\section*{Diffusion-controlled sliding of a wavy grain boundary in a model tin finish}

\subsection*{Problem}

Two grains of a fine-grained tin finish meet along the boundary
\begin{equation}\label{eq:profile}
y=h(x)=a\cos qx,\qquad a=\frac{H}{2},\qquad q=\frac{2\pi}{L},
\end{equation}
with wavelength $L$ and peak-to-valley height $H$. The profile does not depend on $z$. The grains are modelled as the half-spaces $y>h$ and $y<h$. A remote shear stress $\tau$ drives the upper grain in the $+x$ direction, at speed $U$ relative to the lower grain. There is no remote normal load. The waves interlock, so sliding requires matter to move from faces that are pressed together to faces that are pulled apart.

The temperature is $T=300\ \mathrm{K}$ and the stress is $\tau=0.5\ \mathrm{MPa}$. The following are assumed parameters of the model, and all numerical results belong to this model.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Assumed value\\
\hline
Wavelength & $L$ & $1000\ \mathrm{nm}$\\
Peak-to-valley height & $H$ & $40\ \mathrm{nm}$\\
Atomic volume & $\Omega$ & $0.027\ \mathrm{nm^3}$\\
Boundary thickness & $\delta$ & $0.5\ \mathrm{nm}$\\
Lattice diffusivity & $D_L$ & $10^{-21}\ \mathrm{m^2/s}$\\
Boundary diffusivity & $D_B$ & $10^{-13}\ \mathrm{m^2/s}$\\
\hline
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Derive the normal stress on the boundary and the steady sliding speed for small slope.
\item[(b)] Evaluate both. Find the share of the lattice path and the wavelength at which the two paths contribute equally. Repeat for doubled $L$ and for halved $H$.
\item[(c)] Show that diffusion dissipates the work done by $\tau$.
\item[(d)] For $D_L=0$, find the speed at finite slope and bound the error of the small-slope result.
\item[(e)] Add a ripple of wavelength $L/4$ and assumed peak-to-valley height $H_2=H/4$. Find the new speed.
\end{enumerate}

\subsection*{Premises and conventions}

The unit normal $\mathbf n$ points into the upper grain, and $s$ is arc length in the direction of increasing $x$. The normal stress $\sigma_n$ on the boundary is positive in tension. A prime means $d/dx$, angle brackets denote the average over one wavelength in $x$, and $k$ is Boltzmann's constant.

\begin{enumerate}
\item The grains move as rigid bodies. The boundary stays closed and carries no shear traction in its local tangent plane.
\item The boundary is a perfect source and sink of vacancies. The lattice contains no sources or sinks, and the diffusion field is stationary.
\item Inserting an atom at the boundary moves the grains apart by the volume $\Omega$, and the traction does the work $\sigma_n\Omega$. Curvature and strain-energy terms are left out, so the chemical potential of an atom at the boundary is
\begin{equation}\label{eq:mu}
\mu=\mu_0-\Omega\sigma_n ,
\end{equation}
where $\mu_0$ is the stress-free value.
\item Transport is linear, with $|\sigma_n|\Omega/kT\ll1$ and constant, isotropic diffusivities. These are defined by the volume flux $\mathbf j$ in the lattice (unit m/s) and the volume flow $I$ along the boundary per unit length in $z$ (unit $\mathrm{m^2/s}$):
\begin{equation}\label{eq:flux}
\mathbf j=-\frac{D_L}{kT}\nabla\mu,\qquad I=-\frac{\delta D_B}{kT}\frac{d\mu}{ds}.
\end{equation}
\item Matter added to or removed from the boundary is shared equally by the two grains. The boundary does not migrate in any other way.
\item The slope amplitude is small:
\begin{equation}\label{eq:slope}
\varepsilon=aq=\frac{\pi H}{L}\ll1 .
\end{equation}
This premise is dropped in part (d).
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Stress and sliding speed}

\paragraph{Kinematics.} The boundary element satisfies $\mathbf n\,ds=(-h',1)\,dx$. Total volume is conserved, so the grains have no relative velocity along $y$. Sliding would open a gap at the rate
\begin{equation}\label{eq:open}
v=U n_x=-U\frac{dh}{ds}.
\end{equation}
To keep the boundary closed, diffusion must deliver the volume $v$ per unit area and time. To leading order in $\varepsilon$, $ds=dx$ and
\begin{equation}\label{eq:demand}
v=U\varepsilon\sin qx .
\end{equation}
Matter is deposited on the descending faces, where $\sin qx>0$, and removed from the ascending faces.

In the frame where the grains move at $\pm U/2$, each grain recedes from the profile at the rate $v/2$. By premise 5 each also grows at the rate $v/2$. The profile is therefore stationary in this frame, and the sliding is steady.

\paragraph{Force balance.} The lower grain exerts the traction $-\sigma_n\mathbf n$ on the upper grain. Equilibrium of the upper grain over one wavelength gives
\begin{equation}\label{eq:force}
\tau=-\langle\sigma_n h'\rangle,\qquad \langle\sigma_n\rangle=0 .
\end{equation}
These relations hold at any slope. The shear load is carried by normal stresses on the inclined faces.

\paragraph{Lattice diffusion.} Consider one Fourier component of the stress, $\sigma_n=\sigma_0\sin qx$. Premise 2 gives $\nabla\cdot\mathbf j=0$, so $\nabla^2\mu=0$ in each grain. To leading order in $\varepsilon$, condition \eqref{eq:mu} is imposed on the plane $y=0$. The solution that stays bounded far from the boundary is
\begin{equation}\label{eq:field}
\mu=\mu_0-\Omega\sigma_0\sin(qx)\,e^{-q|y|}.
\end{equation}
The lattice flow is thus confined to a depth of order $1/q$ on each side. The two grains deliver equal volumes to the boundary, in total
\begin{equation}\label{eq:vL}
v_L=-j_y(0^+)+j_y(0^-)=\frac{2D_L\Omega}{kT}\,q\,\sigma_0\sin qx .
\end{equation}

\paragraph{Boundary diffusion.} Equations \eqref{eq:mu} and \eqref{eq:flux} give
\begin{equation}\label{eq:I}
I=M\frac{d\sigma_n}{ds},\qquad M=\frac{\delta D_B\Omega}{kT},
\end{equation}
with $M$ in $\mathrm{m^3/(Pa\,s)}$. Matter flows toward higher tension. The volume deposited per unit area and time is
\begin{equation}\label{eq:vB}
v_B=-\frac{dI}{ds}=Mq^2\sigma_0\sin qx .
\end{equation}

\paragraph{Both paths.} The same stress drives both flows, so the supplies add:
\begin{equation}\label{eq:K}
v_L+v_B=K(q)\,\sigma_n,\qquad
K(q)=\frac{\Omega}{kT}\left(2D_Lq+\delta D_Bq^2\right).
\end{equation}
The unit of $K$ is $\mathrm{m/(Pa\,s)}$. Relation \eqref{eq:K} holds for each Fourier component separately, whatever its phase, and $K>0$ for every $q>0$. The demand \eqref{eq:demand} contains a single component, and the mean stress vanishes by \eqref{eq:force}. Hence $\sigma_n=\sigma_0\sin qx$ is the whole stress, and matching supply to demand gives
\begin{equation}\label{eq:match}
U\varepsilon=K(q)\,\sigma_0 .
\end{equation}

\paragraph{Result.} Insert $h'=-\varepsilon\sin qx$ in \eqref{eq:force} and use $\langle\sin^2qx\rangle=1/2$. Then $\tau=\sigma_0\varepsilon/2$, so
\begin{equation}\label{eq:sigma}
\sigma_n=\sigma_0\sin qx,\qquad \sigma_0=\frac{2\tau}{\varepsilon}=\frac{2\tau L}{\pi H}.
\end{equation}
The stress amplitude is independent of the diffusivities. Equation \eqref{eq:match} now yields
\begin{equation}\label{eq:UK}
U=\frac{2K(q)\,\tau}{\varepsilon^2}
=\frac{\tau\Omega}{kT}\,\frac{2}{a^2}\left(\frac{2D_L}{q}+\delta D_B\right).
\end{equation}
With $a=H/2$ and $q=2\pi/L$,
\begin{equation}\label{eq:U}
\boxed{\,U=\frac{8}{\pi}\,\frac{\tau\Omega}{kT}\,\frac{L}{H^2}\,D_L
\left(1+\frac{\pi\delta D_B}{L D_L}\right).}
\end{equation}
The speed is linear in $\tau$. The boundary therefore acts as a viscous interface with drag coefficient $\eta=\tau/U$.

Equation \eqref{eq:U} rests on premises 1 to 6. By \eqref{eq:sigma}, the two smallness conditions combine into
\begin{equation}\label{eq:range}
\frac{2\tau\Omega}{kT}\ll\frac{\pi H}{L}\ll1 .
\end{equation}
The limit $H\to0$ at fixed $\tau$, in which \eqref{eq:U} diverges, lies outside this range.

\subsubsection*{(b) Numbers}

The thermal energy is $kT=4.14 \times 10^{-21}\ \mathrm{J}$, and $\tau\Omega=1.35 \times 10^{-23}\ \mathrm{J}$. The dimensionless load and slope are
\begin{equation}
\frac{\tau\Omega}{kT}=0.00326,\qquad
\varepsilon=\frac{\pi\times 40\ \mathrm{nm}}{1000\ \mathrm{nm}}=0.126.
\end{equation}
The stress amplitude is
\begin{equation}
\sigma_0=\frac{2\times 0.5\ \mathrm{MPa}}{0.126}=7.96\ \mathrm{MPa},
\end{equation}
which is $15.9$ times the applied stress. The small parameter of premise 4 is $\sigma_0\Omega/kT=0.0519$.

Split \eqref{eq:U} as $U=U_L+U_B$, with
\begin{equation}\label{eq:split}
U_L=\frac{8}{\pi}\,\frac{\tau\Omega}{kT}\,\frac{LD_L}{H^2},\qquad
U_B=8\,\frac{\tau\Omega}{kT}\,\frac{\delta D_B}{H^2}.
\end{equation}
The transport products are $LD_L=1\ \mathrm{nm^3/s}$ and $\delta D_B=50000\ \mathrm{nm^3/s}$. Then
\begin{equation}
U_L=\frac{8}{\pi}\times 0.00326\times
\frac{1\ \mathrm{nm^3/s}}{(40\ \mathrm{nm})^2}
=5.19 \times 10^{-6}\ \mathrm{nm/s},
\end{equation}
\begin{equation}
U_B=8\times 0.00326\times
\frac{50000\ \mathrm{nm^3/s}}{(40\ \mathrm{nm})^2}
=0.815\ \mathrm{nm/s}.
\end{equation}
The sliding speed and drag coefficient are
\begin{equation}
\boxed{\,U=0.815\ \mathrm{nm/s}\,},\qquad
\eta=0.614\ \mathrm{MPa\,s/nm}.
\end{equation}
An offset of one wavelength takes $L/U=1230\ \mathrm{s}$. The peak deposition rate is $U\varepsilon=0.102\ \mathrm{nm/s}$.

The lattice path contributes the fraction $U_L/U=6.37 \times 10^{-6}$. From \eqref{eq:split},
\begin{equation}\label{eq:Lstar}
\frac{U_B}{U_L}=\frac{L^*}{L},\qquad
L^*=\frac{\pi\delta D_B}{D_L}=0.157\ \mathrm{m}.
\end{equation}
The paths contribute equally at $L=L^*$. Here $L^*/L=1.57 \times 10^{5}$, so boundary diffusion controls the sliding of the model finish.

The split \eqref{eq:split} of the speed into its two paths is plotted against wavelength at $\tau=0.5\ \mathrm{MPa}$ and $T=300\ \mathrm{K}$, with $H$ scaled in proportion to $L$ so that the slope stays at $\varepsilon=0.126$ and condition \eqref{eq:range} holds throughout. At fixed slope $U_B\propto L^{-2}$ and $U_L\propto L^{-1}$, and the two lines cross at $L^*=0.157\ \mathrm{m}$. The total follows $U_B$ at shorter wavelengths, where the model finish lies, and approaches $U_L$ only beyond $L^*$.

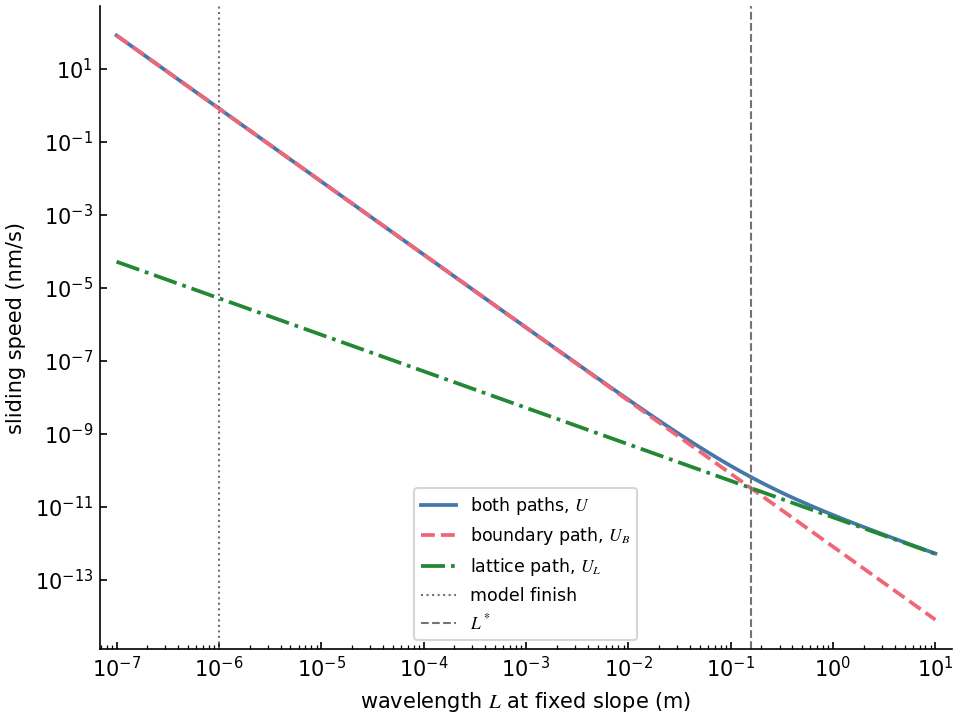

Equations \eqref{eq:slope}, \eqref{eq:sigma} and \eqref{eq:U} give for the changed profiles:

\begin{center}
\begin{tabular}{lccc}
\hline
Profile & $\varepsilon$ & $\sigma_0$ (MPa) & $U$ (nm/s)\\
\hline
$L,\ H$ & 0.126 & 7.96 & 0.815\\
$2L,\ H$ & 0.0628 & 15.9 & 0.815\\
$L,\ H/2$ & 0.0628 & 15.9 & 3.26\\
\hline
\end{tabular}
\end{center}

The last two profiles have the same slope and stress amplitude but different speeds. Doubling $L$ doubles both $\sigma_0$ and the diffusion distance. The stress gradient, and with it $U_B$, is unchanged. Halving $H$ doubles the stress gradient and halves the volume to be moved per unit of sliding, so the speed rises fourfold.

\subsubsection*{(c) Energy balance}

The applied stress supplies the power $\tau U$ per unit area of the mean boundary plane. By \eqref{eq:match} and \eqref{eq:sigma},
\begin{equation}\label{eq:power}
\tau U=\frac{\sigma_0\varepsilon}{2}\,\frac{K\sigma_0}{\varepsilon}=\frac12K\sigma_0^2 .
\end{equation}
The dissipation per unit volume in the lattice is the atom flux $\mathbf j/\Omega$ times the force $-\nabla\mu$. From \eqref{eq:field}, $|\nabla\mu|^2=(\Omega\sigma_0q)^2e^{-2q|y|}$, so
\begin{equation}
P_L=\frac{D_L}{\Omega kT}\int_{-\infty}^{\infty}\langle|\nabla\mu|^2\rangle\,dy
=\frac{D_L\Omega}{kT}\,q\,\sigma_0^2 .
\end{equation}
In the boundary the same product gives
\begin{equation}
P_B=\left\langle I\,\frac{d\sigma_n}{dx}\right\rangle
=\frac{\langle I^2\rangle}{M}=\frac12Mq^2\sigma_0^2 .
\end{equation}
By the definition \eqref{eq:K}, $P_L+P_B=K\sigma_0^2/2$, which equals \eqref{eq:power}. With $K=0.0129\ \mathrm{nm/(MPa\,s)}$,
\begin{equation}
P_L+P_B=\tau U=4.07 \times 10^{-4}\ \mathrm{W/m^2}.
\end{equation}

\subsubsection*{(d) Finite slope with boundary diffusion alone}

Set $D_L=0$ and keep the arc length. Volume conservation, $v=-dI/ds$, and \eqref{eq:open} give $dI/ds=U\,dh/ds$. Therefore
\begin{equation}
I=Uh+C ,
\end{equation}
with a constant $C$. The stress is periodic, so \eqref{eq:I} requires $\int I\,ds=0$ over one period. A shift by $L/2$ reverses $h$ and preserves $ds$. Hence $\int h\,ds=0$ and $C=0$.

Integrate the force balance \eqref{eq:force} by parts over one period and use \eqref{eq:I}:
\begin{equation}
\tau L=-\int\sigma_n\,dh=\int h\,\frac{d\sigma_n}{ds}\,ds=\frac{U}{M}\int h^2\,ds .
\end{equation}
With $\theta=qx$ and $ds=\sqrt{1+\varepsilon^2\sin^2\theta}\,dx$, the last integral is $a^2Lg/2$, where
\begin{equation}\label{eq:g}
g(\varepsilon)=\frac1\pi\int_0^{2\pi}\cos^2\theta\,\sqrt{1+\varepsilon^2\sin^2\theta}\;d\theta .
\end{equation}
The speed at finite slope is thus
\begin{equation}
U=\frac{2M\tau}{a^2g(\varepsilon)}=\frac{U_B}{g(\varepsilon)} .
\end{equation}
Since $g(0)=1$, this recovers $U_B$ of \eqref{eq:split} without Fourier analysis.

For $w\ge0$, $1\le\sqrt{1+w}\le1+w/2$. The mean of $\cos^2\theta\sin^2\theta$ is $1/8$, so
\begin{equation}
1\le g(\varepsilon)\le1+\frac{\varepsilon^2}{8}.
\end{equation}
For the given profile the upper bound is $1.001974$, and numerical integration of \eqref{eq:g} gives $g=1.001970$. The speed is $0.813\ \mathrm{nm/s}$. The small-slope value $U_B$ exceeds it by $0.20\,\%$.

\subsubsection*{(e) Added ripple}

Restore both paths and apply premise 6 to the whole profile
\begin{equation}
h=a\cos qx+a_2\cos4qx,\qquad a_2=\frac{H_2}{2}.
\end{equation}
Here $H_2=10\ \mathrm{nm}$. The ripple has the slope amplitude $\varepsilon_2=4qa_2=\varepsilon$, equal to that of the main wave. Let $\tilde U$ be the new speed. The demand is $v=-\tilde Uh'$, and \eqref{eq:K}, applied to each component, gives
\begin{equation}
\sigma_n=\tilde U\left[\frac{\varepsilon\sin qx}{K(q)}+\frac{\varepsilon_2\sin4qx}{K(4q)}\right].
\end{equation}
The cross terms average to zero in \eqref{eq:force}, so the drag coefficients add:
\begin{equation}
\tau=\tilde U(\eta+\eta_2),\qquad
\eta=\frac{\varepsilon^2}{2K(q)},\qquad
\eta_2=\frac{\varepsilon_2^2}{2K(4q)} .
\end{equation}
At equal slopes, \eqref{eq:K} and \eqref{eq:Lstar} give
\begin{equation}
\frac{\eta_2}{\eta}=\frac{K(q)}{K(4q)}=\frac{L+L^*}{4L+16L^*}.
\end{equation}
This ratio tends to $1/4$ for $L\gg L^*$ and to $1/16$ for $L\ll L^*$. For the model finish, $\eta_2=0.0384\ \mathrm{MPa\,s/nm}$ and
\begin{equation}
\tilde U=\frac{0.5\ \mathrm{MPa}}{0.652\ \mathrm{MPa\,s/nm}}
=0.767\ \mathrm{nm/s}.
\end{equation}
The ripple lowers the speed by $5.9\,\%$.

For $L\ll L^*$, $K(q)\to Mq^2$, and the two drag coefficients become $a^2/2M$ and $a_2^2/2M$. Their sum is $\langle h^2\rangle/M$, so
\begin{equation}
\tilde U=\frac{\tau\Omega}{kT}\,\frac{\delta D_B}{\langle h^2\rangle}.
\end{equation}
Under boundary-diffusion control and at small slope, the profile enters the sliding speed through its mean-square height, here $\langle h^2\rangle=212\ \mathrm{nm^2}$.